## Sideband separation in off-axis dark-field holographic overlay

### Premises and dimensionless groups

In dark-field holographic overlay metrology, one diffraction order of a grating target passes the objective, the specular order is excluded, and the image interferes with a tilted reference wave on a camera. We take scalar, mutually coherent fields of one vacuum wavelength $\lambda$, a linear detector of unbounded extent, and optics of magnification $M$ that add no phase curvature. Positions $\mathbf r$, spatial frequencies $\mathbf f$ and the pitch $p$ of the square pixel grid are referred to object space.

Write the image field as $E(\mathbf r)=\int\tilde E(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f$. Its spectrum fills a circular pupil of radius

$$\nu=\frac{\mathrm{NA}}{\lambda}.$$

The reference is the plane wave $Ae^{-2\pi i\mathbf f_c\cdot\mathbf r}$, with $A$ real and the carrier $\mathbf f_c$ measured from the pupil centre. The recorded intensity is

$$I=A^2+|E|^2+AE\,e^{2\pi i\mathbf f_c\cdot\mathbf r}+AE^*e^{-2\pi i\mathbf f_c\cdot\mathbf r}.$$

The first term is a spike at zero frequency. The spectrum of $|E|^2$ is the autocorrelation of $\tilde E$; it contains differences of pupil frequencies and so lies within a disc of radius $2\nu$. The last two terms are the sideband and its twin, discs of radius $\nu$ centred at $+\mathbf f_c$ and $-\mathbf f_c$. The field is recovered by keeping a window equal to the sideband disc.

The quantities $\nu$, $f_c$ and $p$ involve the single dimension of length and form two groups. The amplitude scale $E_0$ of the image adds a third:

$$\kappa=\frac{f_c}{\nu},\qquad s=p\nu,\qquad b=\frac{E_0}{A}.$$

Wavelength and aperture enter through $\nu$, so carrier limits scale as $\mathrm{NA}/\lambda$ and pixel limits as $\lambda/\mathrm{NA}$. Below, $u=|\mathbf f|/\nu$, and distances in the spectrum are in units of $\nu$.

### The carrier

Discs of radii 2 and 1 share no area when their centres are at least 3 apart. The separation condition is therefore

$$\kappa\ge3,\qquad\text{that is,}\qquad f_c\ge\frac{3\,\mathrm{NA}}{\lambda}.\tag{1}$$

To find the cost of violating it, assume a model spectrum that is uniform across the pupil, $\tilde E=E_0/(\pi\nu^2)$. Its autocorrelation is $E_0^2\Lambda(u)/(\pi\nu^2)$, where $\Lambda$ is the fractional overlap of two unit discs a distance $u\le2$ apart:

$$\Lambda(u)=\frac2\pi\left[\arccos\frac u2-\frac u2\sqrt{1-\frac{u^2}{4}}\right].$$

Integrating $\Lambda'=-(2/\pi)\sqrt{1-u^2/4}$ from either end gives

$$\Lambda(u)=1-\frac{2u}{\pi}+O(u^3),\qquad \Lambda(2-t)=\frac{4t^{3/2}}{3\pi}\left[1-\frac{3t}{40}+O(t^2)\right].\tag{2}$$

Define the leakage $\eta$ as the integrated squared modulus of an unwanted term inside the window, divided by that of the sideband. For $1<\kappa<3$ the autocorrelation is the sole intruder, and by Parseval's theorem $\sqrt\eta$ is the relative root-mean-square error of the recovered field. A circle of radius $u$ crosses the window along an arc of length $2u\varphi$, with $\varphi$ fixed by the law of cosines. Hence

$$\eta=b^2G(\kappa),\qquad G=\frac2\pi\int_{\kappa-1}^{2}\Lambda^2\,u\varphi\,du,\qquad \sin^2\frac\varphi2=\frac{1-(\kappa-u)^2}{4u\kappa}.\tag{3}$$

By the triangle inequality, (3) is also an upper bound for a spectrum with the same modulus and arbitrary phase.

**Near the threshold.** Put $\kappa=3-\delta$, $u=2-t$ and $w=\delta-t$. For small $\delta$ the arc length is

$$2u\varphi\simeq4\sqrt{\frac w3}\left(1-\frac{\delta}{12}+\frac{w}{72}\right).$$

With (2), the integrand carries the weight $t^3\sqrt w$. Its integral over $0<t<\delta$ is $32\,\delta^{9/2}/315$, and it gives the means $\langle t\rangle=8\delta/11$ and $\langle w\rangle=3\delta/11$. The relative correction is $-3\langle t\rangle/20-\delta/12+\langle w\rangle/72$, so that

$$G\simeq C\,\delta^{9/2}\left(1-\frac{83}{440}\,\delta\right),\qquad C=\frac{2048}{2835\sqrt3\,\pi^3}.\tag{4}$$

The coefficient $C$ equals 0.0135. The table compares the integral with its expansion.

| $\kappa$ | $G$ from (3) | $G$ from (4) |
|---|---|---|
| 2.9 | 4.17 × 10⁻⁷ | 4.17 × 10⁻⁷ |
| 2.5 | 5.38 × 10⁻⁴ | 5.38 × 10⁻⁴ |
| 2 | 0.0109 | 0.0109 |
| 1 | 0.177 | 0.190 |

**Small carrier.** A second crossover lies at $\kappa=1$. Below it the reference spike enters the window, and so does the twin, whose centre is $2\kappa$ away. The twin's leakage is $\Lambda(2\kappa)=1-4\kappa/\pi+O(\kappa^3)$. It is independent of $b$, so a stronger reference does not reduce it.

### The amplitude ratio

Let the tolerated leakage be $\eta_0$. For large $b$, inversion of (4) gives the permitted shortfall of the carrier:

$$\delta\simeq\delta_0\left(1+\frac{83}{1980}\,\delta_0\right),\qquad \delta_0=\left(\frac{\eta_0}{Cb^2}\right)^{2/9}.\tag{5}$$

The required carrier thus approaches the limit (1) with a deficit proportional to $b^{-4/9}$.

The carrier $\kappa$ runs from 1 to 2.9 in the plot, which compares the uniform-pupil leakage $G$ from (3) with the expansion (4) and its leading term $C\delta^{9/2}$. The leakage falls steeply as $\kappa$ approaches 3, and (4) follows the integral over the whole range, exceeding it by only 7% at $\kappa=1$. For an assumed $b$ = 1 and $\eta_0$ = 10⁻⁴, the integral crosses the tolerance line close to $\kappa$ = 2.66, the carrier given by (5).

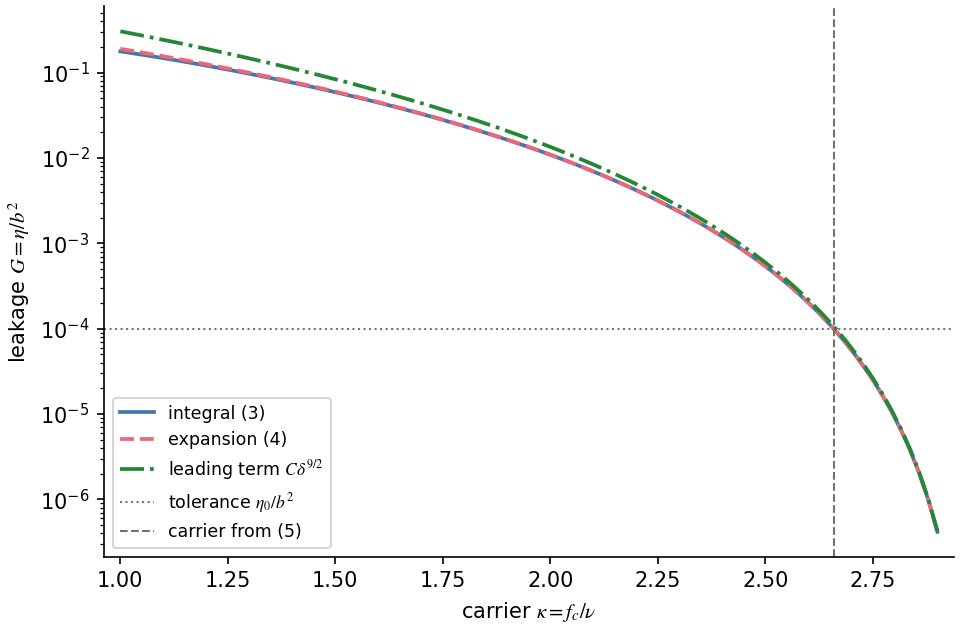

For small $b$ the requirement relaxes to $\kappa>1$. Since $\Lambda$ falls with radius, $G$ falls as the window moves outward, and every $\kappa>1$ meets the tolerance once $b$ is below the crossover

$$b_c=\sqrt{\eta_0/G(1)}.$$

### The pixel

Take point samples, with the carrier along a pixel axis and $\kappa\ge1$. Sampling repeats the spectrum with period $1/s$ along both axes. The highest frequency along the carrier is $\kappa+1$, so the Nyquist condition is

$$s\le\frac{1}{2(\kappa+1)}.\tag{6}$$

At the separation limit $\kappa=3$ this becomes

$$p\le\frac{\lambda}{8\,\mathrm{NA}}.\tag{7}$$

No other carrier along this axis separates the terms with a coarser pixel, even if folding is allowed. On the axis they occupy segments of lengths 2, 4 and 2, which must fit without overlap into one period $1/s$.

**Fine pixels.** For $s<1/8$, conditions (1) and (6) leave the interval $3\le\kappa\le1/(2s)-1$, which closes to a point at $s=1/8$. At large $\kappa$ the bound (6) is $(2\kappa)^{-1}(1-1/\kappa+\dots)$: two samples per fringe, with a correction for the width of the sideband. As $\kappa\to1$ it rises to $1/4$.

**Coarse pixels.** Let $s=(1+\epsilon)/8$ with $0<\epsilon\le1/3$. If $\kappa$ stays at 3, a replica of the twin lies a distance $1/s-6$ from the window centre. Equation (2) with $t=8\epsilon/(1+\epsilon)$ gives its leakage for small $\epsilon$:

$$\eta_{\rm twin}=\Lambda\!\left(\frac1s-6\right)\simeq\frac{64\sqrt2}{3\pi}\,\epsilon^{3/2}\left(1-\frac{21}{10}\,\epsilon\right).\tag{8}$$

Alternatively, lowering the carrier until (6) holds removes this replica from the window. Then $\delta=4\epsilon/(1+\epsilon)$, and the leakage grows as $b^2\epsilon^{9/2}$. The lower carrier gives less leakage when $b$ is below

$$b_\times=\sqrt{\eta_{\rm twin}/G(3-\delta)},$$

a crossover that diverges as $\epsilon^{-3/2}$ for small $\epsilon$.

**Carrier direction.** Turn the carrier by an angle $0\le\theta\le\pi/4$ from the pixel axis. At $\kappa=3$ the spectrum stays inside the Nyquist square if

$$s\le\frac{1}{2(1+3\cos\theta)}=\frac18\left(1+\frac38\theta^2+\dots\right).$$

This bound is largest on the diagonal, where it is $1/(2+3\sqrt2)$.

**Pixel area.** A pixel that averages over its full width multiplies a fringe along a pixel axis by $\sin(\pi\kappa s)/(\pi\kappa s)$, which is $1-(\pi\kappa s)^2/6+\dots$ for fine pixels. At $\kappa=3$ and $s=1/8$ the factor is 0.784. At the outer edge of the sideband it is $2/\pi$; having no zero in the window, it can be divided out.

### Aperture and magnification

The reference reaches the camera through air at an angle $\gamma$ to the normal. Its frequency there is $f_c/M=\sin\gamma/\lambda$, so

$$\sin\gamma=\frac{\kappa\,\mathrm{NA}}{M}.$$

Condition (1) therefore requires $M>3\,\mathrm{NA}$, which excludes unit magnification for $\mathrm{NA}\ge1/3$. For a physical pixel pitch $P=Mp$, condition (7) requires $M\ge8\,\mathrm{NA}\,P/\lambda$. The two requirements cross at $P=3\lambda/8$, and above this pitch sampling sets the magnification. When (1) and (7) both hold as equalities,

$$\sin\gamma=x\equiv\frac{3\lambda}{8P},$$

independently of NA. For $P\gg\lambda$ the angle is $\gamma=x+x^3/6+\dots$

### Numbers for NA = 0.8 at 633 nm

The pupil radius is 1.26 µm⁻¹. The smallest separating carrier is 3.79 µm⁻¹, a fringe period of 264 nm in object space. The largest pixel is 98.9 nm for a carrier along a pixel axis; the Nyquist bound for a diagonal carrier is 127 nm.

For an assumed camera pitch of 4 µm and a carrier along an axis, the magnification must be at least 40.4. At that magnification the reference angle is 3.40°.

In the uniform-pupil model, assume $b$ = 1 and a tolerance $\eta_0$ = 10⁻⁴. Equation (5) then permits $\kappa$ = 2.66, and (6) a pixel of 108 nm. The weak-image crossover is $b_c$ = 0.0238; below it the pixel bound approaches 198 nm.

Finally, assume a pixel excess $\epsilon$ = 0.05, which makes the pitch 104 nm. Holding $\kappa=3$ gives a twin leakage of 0.0969. Lowering the carrier to $\kappa$ = 2.81 gives an autocorrelation leakage of 7.45 × 10⁻⁶ at the same $b$, and remains the better of the two choices up to $b_\times$ = 114.